\section*{Locality of the potential and the Dirac--Bloch group velocity}

\subsection*{The result for a local potential}

We use Hartree atomic units, $\hbar=m_e=q_e=4\pi\varepsilon_0=1$, in which the speed of light is $c=137.036$. The Hermitian $4\times4$ Dirac matrices obey $\{\alpha_i,\alpha_j\}=2\delta_{ij}$, $\{\alpha_i,\beta\}=0$ and $\beta^2=1$. Energies are counted from the rest energy $c^2$. An electron moves in a static, lattice-periodic potential energy $V$, with no vector potential. The assumption under examination is that the potential is \emph{local}: it acts on a wave function by multiplying it by $V(\mathbf r)$.

Write a Bloch state as $\psi=e^{i\mathbf k\cdot\mathbf r}u$, with $u$ periodic and normalised in one cell. With $\mathbf p=-i\nabla$, the spinor $u$ is an eigenfunction of
\begin{equation}
H(\mathbf k)=e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r}
=c\boldsymbol\alpha\cdot(\mathbf p+\mathbf k)+(\beta-1)c^2+V .
\label{eq:Hk}
\end{equation}

\begin{quote}
\textbf{Predict.} The wave vector appears once on the right of Eq.~\eqref{eq:Hk}. Which operator gives the group velocity, and does it contain $V$?
\end{quote}

Take a band $E_n(\mathbf k)$ that is nondegenerate, or whose degeneracy persists in a neighbourhood of $\mathbf k$. The Hellmann--Feynman theorem then gives
\begin{equation}
\mathbf v_n=\nabla_{\mathbf k}E_n=\langle u|\nabla_{\mathbf k}H|u\rangle=\langle u|c\boldsymbol\alpha|u\rangle .
\label{eq:vlocal}
\end{equation}
The velocity operator is $c\boldsymbol\alpha$, and the current operator of an electron, whose charge is $-1$, is $-c\boldsymbol\alpha$. The potential acts on the velocity through $u$ and is absent from the operator.

For momenta small compared with $c$ and a smooth $V$ small compared with $c^2$, the Foldy--Wouthuysen transformation gives the two-component Pauli Hamiltonian. With $\mathbf P=\mathbf p+\mathbf k$ and the Pauli matrices $\boldsymbol\sigma$, it reads through order $c^{-2}$
\begin{equation}
H_{\mathrm P}=\frac{P^2}{2}+V-\frac{P^4}{8c^2}+\frac{\nabla^2V}{8c^2}
+\frac{\boldsymbol\sigma\cdot(\nabla V\times\mathbf P)}{4c^2}.
\end{equation}
Its gradient with respect to $\mathbf k$ is the velocity operator of the Pauli limit, with a mass--velocity term and a spin--orbit term:
\begin{equation}
\hat{\mathbf v}_{\mathrm P}=\mathbf P-\frac{P^2\,\mathbf P}{2c^2}+\frac{\boldsymbol\sigma\times\nabla V}{4c^2}.
\label{eq:pauli}
\end{equation}

In the empty lattice, $V=0$, the states are plane waves of wave vector $\mathbf K=\mathbf k+\mathbf G$, where $\mathbf G$ is a reciprocal lattice vector. The matrix $h_{\mathbf K}=c\boldsymbol\alpha\cdot\mathbf K+\beta c^2$ has the square $W_K^2$, where $W_K=c\sqrt{c^2+K^2}$. The positive-energy bands and their speeds are therefore
\begin{equation}
E=W_K-c^2,\qquad
v_0(K)=\frac{K}{\sqrt{1+K^2/c^2}}=K-\frac{K^3}{2c^2}+O(c^{-4}),
\label{eq:empty}
\end{equation}
in agreement with Eq.~\eqref{eq:pauli} at $\nabla V=0$.

\subsection*{Where locality enters}

Drop the assumption by adding to $H$ a Hermitian integral operator,
\begin{equation}
(\Sigma\psi)(\mathbf r)=\int\Sigma(\mathbf r,\mathbf r')\,\psi(\mathbf r')\,d^3r' .
\end{equation}
We take its $4\times4$ kernel to be independent of energy, to decay exponentially with $|\mathbf r-\mathbf r'|$, and to be unchanged when both arguments are shifted by the same lattice vector.

\begin{quote}
\textbf{Predict.} Which ingredient of Eq.~\eqref{eq:vlocal} changes: Bloch's theorem, the Hellmann--Feynman theorem, or the way $H(\mathbf k)$ depends on $\mathbf k$?
\end{quote}

Bloch's theorem needs translation symmetry, and the Hellmann--Feynman theorem needs a Hermitian operator differentiable in $\mathbf k$. Both conditions still hold. Locality entered Eq.~\eqref{eq:Hk} through the step $e^{-i\mathbf k\cdot\mathbf r}Ve^{i\mathbf k\cdot\mathbf r}=V$. For a kernel the two phases are taken at different points, and they no longer cancel:
\begin{equation}
\Sigma_{\mathbf k}(\mathbf r,\mathbf r')=e^{-i\mathbf k\cdot(\mathbf r-\mathbf r')}\,\Sigma(\mathbf r,\mathbf r'),\qquad
\nabla_{\mathbf k}\Sigma_{\mathbf k}=-i(\mathbf r-\mathbf r')\,\Sigma_{\mathbf k}.
\end{equation}
A local potential has the kernel $V(\mathbf r)\delta(\mathbf r-\mathbf r')$, which the factor $\mathbf r-\mathbf r'$ annihilates. For a general kernel, $(\mathbf r-\mathbf r')\Sigma(\mathbf r,\mathbf r')$ is the kernel of the commutator $[\mathbf r,\Sigma]$. With $u$ now an eigenfunction of $H(\mathbf k)+\Sigma_{\mathbf k}$, the group velocity and the velocity operator become
\begin{equation}
\mathbf v_n=\langle u|c\boldsymbol\alpha+\nabla_{\mathbf k}\Sigma_{\mathbf k}|u\rangle,\qquad
\hat{\mathbf v}=c\boldsymbol\alpha-i[\mathbf r,\Sigma],
\label{eq:vgeneral}
\end{equation}
and the current operator is $-\hat{\mathbf v}$.

The same term appears in the balance of probability. The time-dependent Dirac equation gives
\begin{equation}
\partial_t(\psi^\dagger\psi)+\nabla\cdot(\psi^\dagger c\boldsymbol\alpha\,\psi)
=2\,\mathrm{Im}\left[\psi^\dagger(\Sigma\psi)\right].
\end{equation}
For a localised wave packet the right side integrates to zero, because $\Sigma$ is Hermitian. Its first moment is $2\,\mathrm{Im}\langle\mathbf r\Sigma\rangle=-i\langle[\mathbf r,\Sigma]\rangle$. The kernel thus moves probability from place to place at the rate that Eq.~\eqref{eq:vgeneral} adds to the velocity.

\subsection*{The first-order shift for screened exchange}

To evaluate the new term we adopt a model with four premises.
\begin{enumerate}
\item The lattice is empty, and a uniform positive background cancels the Hartree potential.
\item The occupied states are the positive-energy plane waves of both spins with $q<k_F$, so that the electron density is $n_e=k_F^3/(3\pi^2)$.
\item $\Sigma$ is the exchange operator of these states for the instantaneous interaction $e^{-\lambda r}/r$, with a fixed screening wave number $\lambda>0$.
\item We work to first order in $\Sigma$, with $k_F\ll c$.
\end{enumerate}
The kernel is
\begin{equation}
\Sigma(\mathbf r,\mathbf r')=-\frac{e^{-\lambda|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}
\sum_{\mathrm{occ}}\psi(\mathbf r)\psi^\dagger(\mathbf r') .
\end{equation}
It is a function of $\mathbf r-\mathbf r'$, so it multiplies a plane wave of wave vector $\mathbf K$ by a matrix. By the convolution theorem this matrix is
\begin{equation}
\Sigma(\mathbf K)=-\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\,w(\mathbf K-\mathbf q)\,\Lambda_{\mathbf q},\qquad
w(\mathbf s)=\frac{4\pi}{s^2+\lambda^2},
\end{equation}
where $\Lambda_{\mathbf q}=\tfrac12(1+h_{\mathbf q}/W_q)$ projects onto the two positive-energy spinors at $\mathbf q$.

\begin{quote}
\textbf{Predict.} The level at $\mathbf K$ is twofold degenerate, and $\Sigma(\mathbf K)$ contains Dirac matrices. Does it split the level?
\end{quote}

Degenerate perturbation theory requires $\Lambda_{\mathbf K}\Sigma(\mathbf K)\Lambda_{\mathbf K}$. Place the anticommutators $\{h_{\mathbf K},\boldsymbol\alpha\}=2c\mathbf K$ and $\{h_{\mathbf K},\beta\}=2c^2$ between two projectors and use $h_{\mathbf K}\Lambda_{\mathbf K}=W_K\Lambda_{\mathbf K}$. Within the level, $\boldsymbol\alpha$ then acts as the vector of numbers $c\mathbf K/W_K$, and $\beta$ as the number $c^2/W_K$. Hence
\begin{equation}
\Lambda_{\mathbf K}\Lambda_{\mathbf q}\Lambda_{\mathbf K}=F\,\Lambda_{\mathbf K},\qquad
F(\mathbf K,\mathbf q)=\frac12\left[1+\frac{c^4+c^2\,\mathbf K\cdot\mathbf q}{W_KW_q}\right].
\end{equation}
The level does not split. Both states are shifted by
\begin{equation}
\Delta(K)=-\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\,w(\mathbf K-\mathbf q)\,F(\mathbf K,\mathbf q),
\label{eq:shift}
\end{equation}
and the first correction to the Fermi velocity is $\delta v=d\Delta/dK$ at $K=k_F$, with the occupied sphere held fixed.

For $K,q\ll c$, insert $c^2/W_K=1-K^2/(2c^2)+O(c^{-4})$ and the corresponding series for $q$. With $\mathbf s=\mathbf K-\mathbf q$,
\begin{equation}
F=1-\frac{s^2}{4c^2}+O(c^{-4}),\qquad
wF=\left(1+\frac{\lambda^2}{4c^2}\right)w(\mathbf s)-\frac{\pi}{c^2}+O(c^{-4}),
\label{eq:expand}
\end{equation}
where the second relation uses $s^2w=4\pi-\lambda^2w$. The constant $-\pi/c^2$ shifts all levels equally and drops out of the velocity.

\subsection*{The correction to the Fermi velocity}

\begin{quote}
\textbf{Predict.} Exchange lowers the energy of the states. Does it make an electron at the Fermi surface slower or faster?
\end{quote}

Since $w$ depends on $\mathbf K-\mathbf q$, we may replace $\nabla_{\mathbf K}w$ by $-\nabla_{\mathbf q}w$. The divergence theorem turns the gradient of Eq.~\eqref{eq:shift} into an integral over the Fermi sphere. Through order $c^{-2}$,
\begin{equation}
\nabla_{\mathbf K}\Delta=\left(1+\frac{\lambda^2}{4c^2}\right)
\oint_{q=k_F}\frac{dS}{(2\pi)^3}\,\hat{\mathbf q}\,w(\mathbf K-\mathbf q).
\end{equation}
The interaction is larger on the hemisphere facing $\mathbf K$ than on the opposite one. The gradient therefore points along $\mathbf K$, and the electron becomes faster.

Now put $K=k_F$ and let $\mu$ be the cosine of the angle between $\mathbf K$ and $\mathbf q$. Then $dS=2\pi k_F^2\,d\mu$ and $s^2+\lambda^2=2k_F^2(z-\mu)$, with
\begin{equation}
z=1+\frac{\lambda^2}{2k_F^2}.
\end{equation}
The component of the surface integral along $\mathbf K$ is $Q_1(z)/\pi$, where
\begin{equation}
Q_1(z)=\frac12\int_{-1}^{1}\frac{\mu\,d\mu}{z-\mu}
=\frac z2\ln\frac{z+1}{z-1}-1
=\sum_{j=1}^{\infty}\frac{z^{-2j}}{2j+1}.
\label{eq:Q1}
\end{equation}
The Fermi velocity with its first nonlocal correction is thus
\begin{equation}
v_F=v_0(k_F)+\delta v,\qquad
\delta v=\frac1\pi\left(1+\frac{\lambda^2}{4c^2}\right)Q_1(z)+O(c^{-4}).
\label{eq:result}
\end{equation}

The series in Eq.~\eqref{eq:Q1} shows that $Q_1$ is positive and falls as $\lambda$ grows. At leading order in $1/c$ and for $\lambda\gg k_F$, its first term gives $\delta v\simeq4k_F^4/(3\pi\lambda^4)$, so the correction disappears as the range $1/\lambda$ of the kernel shrinks. For $\lambda\ll k_F$ the logarithmic form gives $\delta v\simeq[\ln(2k_F/\lambda)-1]/\pi$. This diverges as $\lambda\to0$, so the premise $\lambda>0$ is needed for a finite Fermi velocity.

\begin{quote}
\textbf{Predict.} Suppose you keep Eq.~\eqref{eq:vlocal} but evaluate it with spinors corrected for $\Sigma$. How much of $\delta v$ do you recover?
\end{quote}

To first order, Eq.~\eqref{eq:vgeneral} divides the correction into two parts: the change of $\langle c\boldsymbol\alpha\rangle$, and the mean of $\nabla_{\mathbf K}\Sigma$ in the unperturbed spinor. The product rule divides the gradient of Eq.~\eqref{eq:shift} into a term with $F\,\nabla_{\mathbf K}w$ and a term with $w\,\nabla_{\mathbf K}F$. The term with $F\,\nabla_{\mathbf K}w$ is the mean of $\nabla_{\mathbf K}\Sigma$, so the other must be the change of $\langle c\boldsymbol\alpha\rangle$. With Eq.~\eqref{eq:expand},
\begin{equation}
\delta\langle c\boldsymbol\alpha\rangle
=\frac{1}{2c^2}\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\,(\mathbf K-\mathbf q)\,w(\mathbf K-\mathbf q)+O(c^{-4}).
\label{eq:dalpha}
\end{equation}
This vanishes as $c\to\infty$, whereas $\delta v$ tends to $Q_1(z)/\pi$. Corrected spinors recover none of the leading correction, which comes from the commutator in Eq.~\eqref{eq:vgeneral}.

\begin{quote}
\textbf{Predict.} Displace the occupied sphere so that it carries a current, and rebuild $\Sigma$ from the displaced states. Does the commutator contribute to the total current?
\end{quote}

Let $D$ be the occupied region. Summed over both spins, the commutator contributes to the particle current density, at first order,
\begin{equation}
-2\int_D\frac{d^3K}{(2\pi)^3}\int_D\frac{d^3q}{(2\pi)^3}\,
F(\mathbf K,\mathbf q)\,\nabla_{\mathbf K}w(\mathbf K-\mathbf q)=0 .
\end{equation}
The integral vanishes because $F$ is even and $\nabla_{\mathbf K}w$ is odd under the interchange of $\mathbf K$ and $\mathbf q$. For this self-consistent exchange kernel the commutator changes the group velocities of individual states, while the total current remains the sum of $-\langle c\boldsymbol\alpha\rangle$ over the occupied states.

\subsection*{Size of the correction in a model of fcc Pb}

We represent fcc Pb by an empty fcc lattice with an assumed cubic lattice constant $a=0.5$~nm and an assumed number $Z_v=4$ of conduction electrons per atom. All numbers below belong to this model. With four atoms per cubic cell, $n_e=4Z_v/a^3=128$~nm$^{-3}$, and $k_F=0.825$ in atomic units.

Equation~\eqref{eq:empty} gives $v_0(k_F)=1805$~km/s. This lies below the nonrelativistic value $k_F$ by 32.7~m/s, or 18.1 parts per million. The spin--orbit term of Eq.~\eqref{eq:pauli} is zero in the model, since $\nabla V=0$.

For the screening we assume the Thomas--Fermi value of the nonrelativistic free gas, whose Fermi energy is $E_F=k_F^2/2$:
\begin{equation}
\lambda_{\mathrm{TF}}^2=4\pi\frac{dn_e}{dE_F}=\frac{4k_F}{\pi}.
\end{equation}
This gives $\lambda_{\mathrm{TF}}=1.02$ in atomic units.

\begin{quote}
\textbf{Predict.} Count the powers of $c$ in Eqs.~\eqref{eq:empty} and \eqref{eq:result}. Is the nonlocal correction smaller or larger than the relativistic reduction of the speed?
\end{quote}

The leading term of $\delta v$ contains no power of $1/c$, while the relativistic reduction begins at $c^{-2}$. With $z=1.77$ and $Q_1(z)=0.133$, Eq.~\eqref{eq:result} gives
\begin{equation}
\delta v=92.4\ \mathrm{km/s},\qquad
v_F=1897\ \mathrm{km/s}.
\end{equation}
The correction is 5.12\,\% of $v_0$. It is more than a thousand times the relativistic reduction and has the opposite sign. The term $\lambda^2/(4c^2)$ accounts for 1.29~m/s of it. Numerical integration of Eq.~\eqref{eq:dalpha} at $K=k_F$ gives 2.55~m/s, so Eq.~\eqref{eq:vlocal} with corrected spinors recovers less than one ten-thousandth of $\delta v$.

Halving and doubling the assumed screening wave number in Eq.~\eqref{eq:result} gives the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\lambda/\lambda_{\mathrm{TF}}$ & $z$ & $Q_1(z)$ & $\delta v$ (km/s) & $\delta v/v_0$ (\%) \\
\hline
$1/2$ & 1.19 & 0.450 & 313 & 17.4 \\
$1$ & 1.77 & 0.133 & 92.4 & 5.12 \\
$2$ & 4.09 & 0.0207 & 14.4 & 0.799 \\
\hline
\end{tabular}
\end{center}

The correction changes by a factor of 22 between the first and last rows, so its size depends on the assumed range of the kernel. In all three rows it raises the Fermi velocity by more than a hundred times the amount by which relativistic kinematics lowers it. These results hold under the premises used: an empty lattice, an occupied sphere with $k_F\ll c$, instantaneous exchange with fixed screening, and first order in $\Sigma$.

How short must the range of the kernel be for the nonlocal correction to fall to the size of the relativistic reduction? The figure shows $\delta v$ from Eq.~\eqref{eq:result} against $\lambda/\lambda_{\mathrm{TF}}$ at fixed $k_F=0.825$, together with its short-range limit $4k_F^4/(3\pi\lambda^4)$, which it approaches as $\lambda$ grows. The correction drops to the relativistic reduction of 32.7~m/s only at $\lambda\approx10\,\lambda_{\mathrm{TF}}$, and it is the larger of the two effects for any longer range.

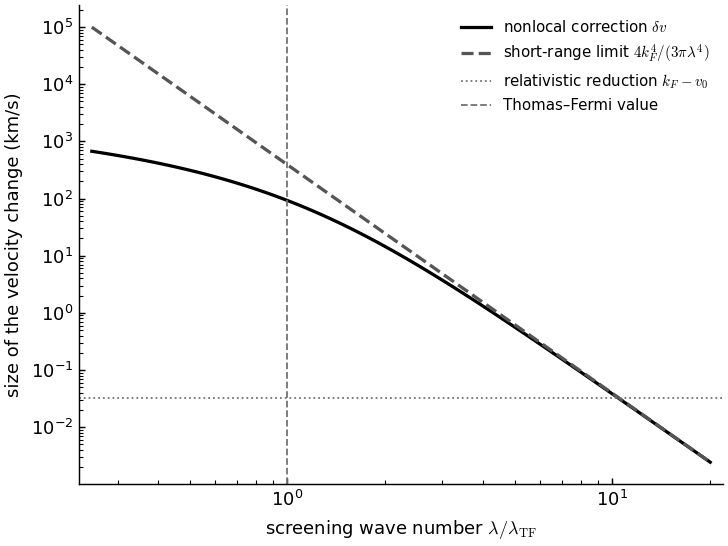

